# Salt effect on the rate constant of ethyl acetate with hydroxide

The rate constant of a reaction in solution depends on the ionic strength through the activity coefficients of the reactants and of the transition state. This page derives the Brønsted–Bjerrum equation for this dependence and applies it to a reaction whose charge product is zero.

## Problem

Ethyl acetate reacts with hydroxide in an aqueous model solvent:

$$\mathrm{CH_3COOC_2H_5 + OH^- \rightarrow CH_3COO^- + C_2H_5OH}$$

The rate is set by one irreversible elementary step in which one ester molecule and one hydroxide ion pass through a transition state, marked #. Two solutions are prepared:

- **Solution L (low salt)** contains the ester and a base MOH, each at the initial concentration $c_0$.
- **Solution H (high salt)** contains the same, and in addition a salt MX at the concentration $c_s$.

M⁺ and X⁻ are univalent ions that take no part in the reaction. MOH and MX are fully dissociated. The solvent permittivity is the same in both solutions.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 298 K | given |
| initial concentration $c_0$ of ester and of MOH | 10 mol m⁻³ | given |
| salt concentration $c_s$ in solution H | 90 mol m⁻³ | given |
| standard concentration $c^\circ$ (1 mol/L) | 1000 mol m⁻³ | convention |
| relative permittivity $\varepsilon_r$ of the solvent | 78 | assumed |
| rate constant $k_0$ at zero ionic strength | 100 cm³ mol⁻¹ s⁻¹ | assumed |
| common ion size $a$ | 0.40 nm | assumed |
| individual size $a_2$ of OH⁻ | 0.35 nm | assumed |
| individual size $a_\#$ of the transition state | 0.50 nm | assumed |
| net linear coefficient $b$, for part (e) | 0.10 | assumed |

The "size" of an ion is the distance from its centre within which no centre of another ion is found. The numerical results below belong to the model defined by these assumed parameters.

**(a)** Derive $k/k_0$ as a function of the ionic strength $I$ for reactants of charge numbers $z_1$ and $z_2$.

**(b)** Find $k$ and the half-life in solutions L and H if all ions have the common size $a$.

**(c)** Repeat (b) with the individual sizes $a_2$ and $a_\#$.

**(d)** Compare with model reactions of other charge products at the same ionic strengths. Which apparent charge product follows if the two rate constants of (c) are evaluated with the common-size formula?

**(e)** Add to each $\log_{10}\gamma_i$ a term $b_i I/c^\circ$, with $b=b_1+b_2-b_\#$. At which ionic strength above zero is $k$ equal to $k_0$ again?

## Solution

### 1. From activities to the rate constant

The activity of species $i$ is $\gamma_i c_i/c^\circ$, where $\gamma_i\to 1$ at infinite dilution. Transition-state theory treats the transition state as being in quasi-equilibrium with the reactants 1 and 2:

$$K^\# = \frac{\gamma_\# c_\#/c^\circ}{(\gamma_1 c_1/c^\circ)(\gamma_2 c_2/c^\circ)}
\quad\Rightarrow\quad
c_\# = \frac{K^\#}{c^\circ}\,\frac{\gamma_1\gamma_2}{\gamma_\#}\,c_1c_2 .$$

The rate per volume is $\nu c_\#$, with a passage frequency $\nu$ that is taken as independent of the ionic strength. Comparison with the rate law $k c_1 c_2$ gives

$$k = k_0\,\frac{\gamma_1\gamma_2}{\gamma_\#},\qquad k_0=\frac{\nu K^\#}{c^\circ}.$$

A concentration appears in the rate law, so the activity coefficients belong to the concentration scale. The transition state stands in the denominator: at fixed $\gamma_1\gamma_2$ and fixed reactant concentrations, a lower $\gamma_\#$ raises $c_\#$ and with it the rate.

### 2. Activity coefficient of an ion

The ionic strength is defined by

$$I=\tfrac12\sum_j z_j^2c_j .$$

Consider one ion of charge $ze$ and size $a$ in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The other ions follow a Boltzmann distribution in the mean potential $\phi(r)$. For $|z_je\phi|\ll k_BT$ the exponential is expanded to first order. The zeroth-order charge density vanishes because the solution is neutral, which leaves for $r>a$

$$\rho(r) = -\varepsilon\kappa^2\phi(r),\qquad
\kappa^2=\frac{2e^2N_AI}{\varepsilon k_BT}.$$

Poisson's equation becomes $\nabla^2\phi=\kappa^2\phi$. Its solution that vanishes at large distance is $\phi=C\,e^{-\kappa r}/r$.

The constant $C$ follows from neutrality: the atmosphere outside $a$ carries the charge $-ze$. With

$$\int_a^\infty r\,e^{-\kappa r}\,dr=\frac{(1+\kappa a)\,e^{-\kappa a}}{\kappa^2}$$

this condition reads $4\pi\varepsilon C(1+\kappa a)e^{-\kappa a}=ze$, so that

$$C=\frac{ze\,e^{\kappa a}}{4\pi\varepsilon(1+\kappa a)} .$$

The potential that the atmosphere produces at the centre of the ion is

$$\psi=\int_a^\infty\frac{\rho(r)\,4\pi r^2}{4\pi\varepsilon r}\,dr=-\frac{ze\,\kappa}{4\pi\varepsilon(1+\kappa a)} .$$

Now let the charge of the ion grow as $\lambda ze$ from $\lambda=0$ to $\lambda=1$. The potential of the atmosphere grows in proportion to $\lambda$, and the work done against it is

$$w=\int_0^1\lambda\psi\,ze\,d\lambda=-\frac{z^2e^2\kappa}{8\pi\varepsilon(1+\kappa a)} .$$

This work vanishes at infinite dilution. If all other contributions to the chemical potential beyond the ideal term are independent of $I$, then $k_BT\ln\gamma=w$.

It is convenient to use the dimensionless variable $u=\sqrt{I/c^\circ}$ and to write $\kappa=Bu$. The result is the extended Debye–Hückel law

$$\log_{10}\gamma=-\frac{A z^2u}{1+Bau},$$

$$B=\sqrt{\frac{2e^2N_Ac^\circ}{\varepsilon k_BT}},\qquad
A=\frac{e^2B}{8\pi\varepsilon k_BT\ln 10}.$$

$B$ is an inverse length and $A$ is a pure number. For a neutral species $z=0$, and the law gives $\gamma=1$.

### 3. The Brønsted–Bjerrum equation (part a)

Charge is conserved when the transition state forms, so $z_\#=z_1+z_2$. Inserting the three activity coefficients into $k=k_0\gamma_1\gamma_2/\gamma_\#$ gives

$$\log_{10}\frac{k}{k_0}=-Au\left[\frac{z_1^2}{1+Ba_1u}+\frac{z_2^2}{1+Ba_2u}-\frac{(z_1+z_2)^2}{1+Ba_\#u}\right].$$

For a common size $a$ the numerators combine to $z_1^2+z_2^2-(z_1+z_2)^2=-2z_1z_2$. Therefore

$$\boxed{\log_{10}\frac{k}{k_0}=\frac{2Az_1z_2\,u}{1+Bau}},\qquad u=\sqrt{I/c^\circ}.$$

For $u\to0$ the right side approaches the limiting law $2Az_1z_2u$. Salt accelerates the reaction of two ions of like sign and slows that of two ions of opposite sign.

### 4. Constants and ionic strengths

With the permittivity and temperature of the data table,

- $B$ = 3.30 nm⁻¹,
- $A$ = 0.515.

The ester is neutral and does not contribute to $I$. Solution L contains M⁺ and OH⁻ at $c_0$ each, and solution H contains M⁺ at $c_0+c_s$, OH⁻ at $c_0$ and X⁻ at $c_s$:

- $I_L=c_0$ = 10.0 mol m⁻³, $u_L$ = 0.100;
- $I_H=c_0+c_s$ = 100 mol m⁻³, $u_H$ = 0.316.

Each hydroxide ion consumed is replaced by one acetate ion of the same charge. The ionic strength, and with it $k$, therefore stays constant during a run.

### 5. Common ion size (part b)

The ester has $z_1=0$ and hydroxide has $z_2=-1$. The charge product is zero, and the boxed equation gives $k=k_0$ at every ionic strength. The reason is visible in the activity coefficients: the ester has $\gamma_1=1$, while OH⁻ and the transition state both carry one negative charge. With equal sizes, $\gamma_2$ and $\gamma_\#$ are equal and cancel.

Both reactants start at $c_0$ and are consumed one to one, so $dc/dt=-kc^2$. Integration from $c_0$ to $c_0/2$ gives

$$t_{1/2}=\frac{1}{kc_0}.$$

In both solutions $k$ = 100 cm³ mol⁻¹ s⁻¹ and $t_{1/2}$ = 1000 s. The units combine as (cm³ mol⁻¹ s⁻¹ · mol m⁻³)⁻¹, where the ratio m³/cm³ has to be converted to a number before the result is in seconds.

### 6. Individual ion sizes (part c)

With $z_1=0$ and $z_2=-1$ the general equation of section 3 becomes

$$\log_{10}\frac{k}{k_0}=-Au\left[\frac{1}{1+Ba_2u}-\frac{1}{1+Ba_\#u}\right]
=-\frac{AB(a_\#-a_2)\,u^2}{(1+Ba_2u)(1+Ba_\#u)} .$$

The terms in $u$ have cancelled. Since $u^2=I/c^\circ$, the leading effect is linear in $I$ instead of proportional to $\sqrt I$. Its sign is set by the sizes: for $a_\#>a_2$ the atmosphere stabilises the compact hydroxide ion more than the larger transition state, and salt lowers $k$.

| Solution | $\log_{10}(k/k_0)$ | $k$ / cm³ mol⁻¹ s⁻¹ | $t_{1/2}$ / s |
|---|---|---|---|
| L | −0.00196 | 99.55 | 1005 |
| H | −0.0123 | 97.22 | 1029 |

Going from solution L to solution H lowers the rate constant by 2.3 %.

### 7. Other charge products (part d)

The next table applies the limiting law and the common-size formula to model reactions in the same solvent. Their ionic strengths, including the contributions of all reactant ions, are set to the same $I_L$ and $I_H$. The last column is the ratio of the rate constants at $I_H$ and $I_L$ from the common-size formula.

| $z_1,\ z_2$ | $z_1z_2$ | $k/k_0$ at $I_H$, limiting law | $k/k_0$ at $I_H$, common size | $k(I_H)/k(I_L)$ |
|---|---|---|---|---|
| 0, −1 | 0 | 1 | 1 | 1 |
| −1, −1 | +1 | 2.12 | 1.70 | 1.38 |
| +1, −1 | −1 | 0.472 | 0.589 | 0.726 |
| −2, −1 | +2 | 4.48 | 2.88 | 1.90 |

The denominator $1+Bau$ exceeds 1, so the common-size formula gives a weaker salt effect than the limiting law for every nonzero charge product.

To read a charge product from two rate constants, write the common-size formula at both ionic strengths and subtract. With $F(u)=u/(1+Bau)$,

$$(z_1z_2)_{\rm app}=\frac{\log_{10}(k_H/k_L)}{2A\,[F(u_H)-F(u_L)]} .$$

The rate constants of part (c) give an apparent charge product of −0.074. The nearest integer is 0, the true charge product of ester and hydroxide. The deviation from 0 comes entirely from the size difference, because part (c) differs from part (b) in nothing else.

### 8. Linear terms in the activity coefficients (part e)

The additional terms $b_iI/c^\circ$ enter $\log_{10}(k/k_0)$ with the same signs as the activity coefficients themselves:

$$\log_{10}\frac{k}{k_0}=u^2\left[b-\frac{AB(a_\#-a_2)}{(1+Ba_2u)(1+Ba_\#u)}\right].$$

The neutral ester can now contribute through $b_1$, although its charge number is zero. At low ionic strength the bracket tends to $b-AB(a_\#-a_2)$. The size term is $AB(a_\#-a_2)$ = 0.255, which is larger than the assumed $b$ = 0.10. The rate constant therefore falls at first when salt is added. In the two solutions it is

- solution L: $k$ = 99.78 cm³ mol⁻¹ s⁻¹,
- solution H: $k$ = 99.48 cm³ mol⁻¹ s⁻¹.

As $u$ grows, the denominator grows and the size term in the bracket shrinks. The bracket vanishes when

$$(1+Ba_2u)(1+Ba_\#u)=g,\qquad g=\frac{AB(a_\#-a_2)}{b}.$$

This is a quadratic equation in $u$. For $g>1$ it has one positive root:

$$u^*=\frac{-(a_2+a_\#)+\sqrt{(a_2+a_\#)^2+4a_2a_\#(g-1)}}{2Ba_2a_\#}.$$

With $g$ = 2.55 the root is $u^*$ = 0.428, and

$$I^*=c^\circ u^{*2}$$

equals 183 mol m⁻³. Below $I^*$ the rate constant is smaller than $k_0$, and above it $k$ is larger than $k_0$.

With individual ion sizes alone, $k$ falls steadily as salt is added, whereas with the linear terms it dips only slightly and crosses $k_0$ again at $I^*$. The curves show $k$ for ester and hydroxide against the ionic strength, with $T$ = 298 K, $\varepsilon_r$ = 78, $a_2$ = 0.35 nm and $a_\#$ = 0.50 nm held fixed, and $b$ = 0.10 where the linear terms are included. The horizontal line is the common-size result without linear terms.

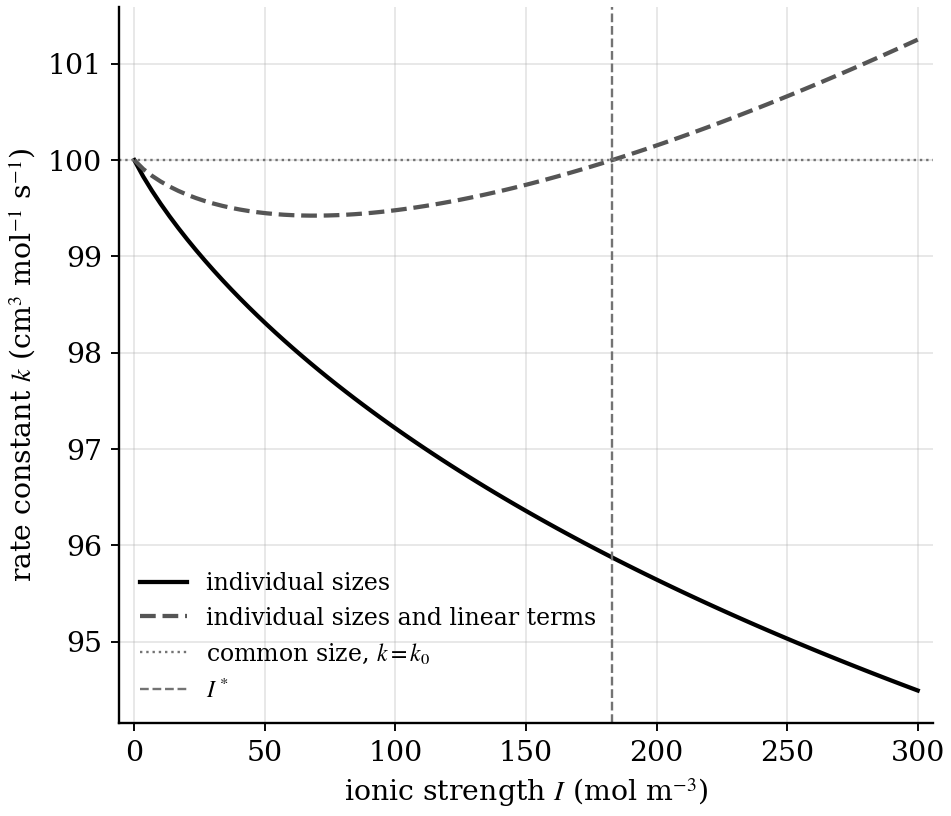

## Results

- **Common size:** $k=k_0$ in both solutions, because $z_1z_2=0$.
- **Individual sizes:** $k$ falls from 99.55 to 97.22 cm³ mol⁻¹ s⁻¹ between solutions L and H.
- **Apparent charge product:** −0.074, with nearest integer 0.
- **Added linear terms:** $k$ returns to $k_0$ at $I^*$ = 183 mol m⁻³.

A zero charge product thus removes the term in $\sqrt I$ from $\log_{10}(k/k_0)$. Terms linear in $I$ remain if the sizes of hydroxide and transition state differ or if $b$ is not zero, unless the two contributions cancel.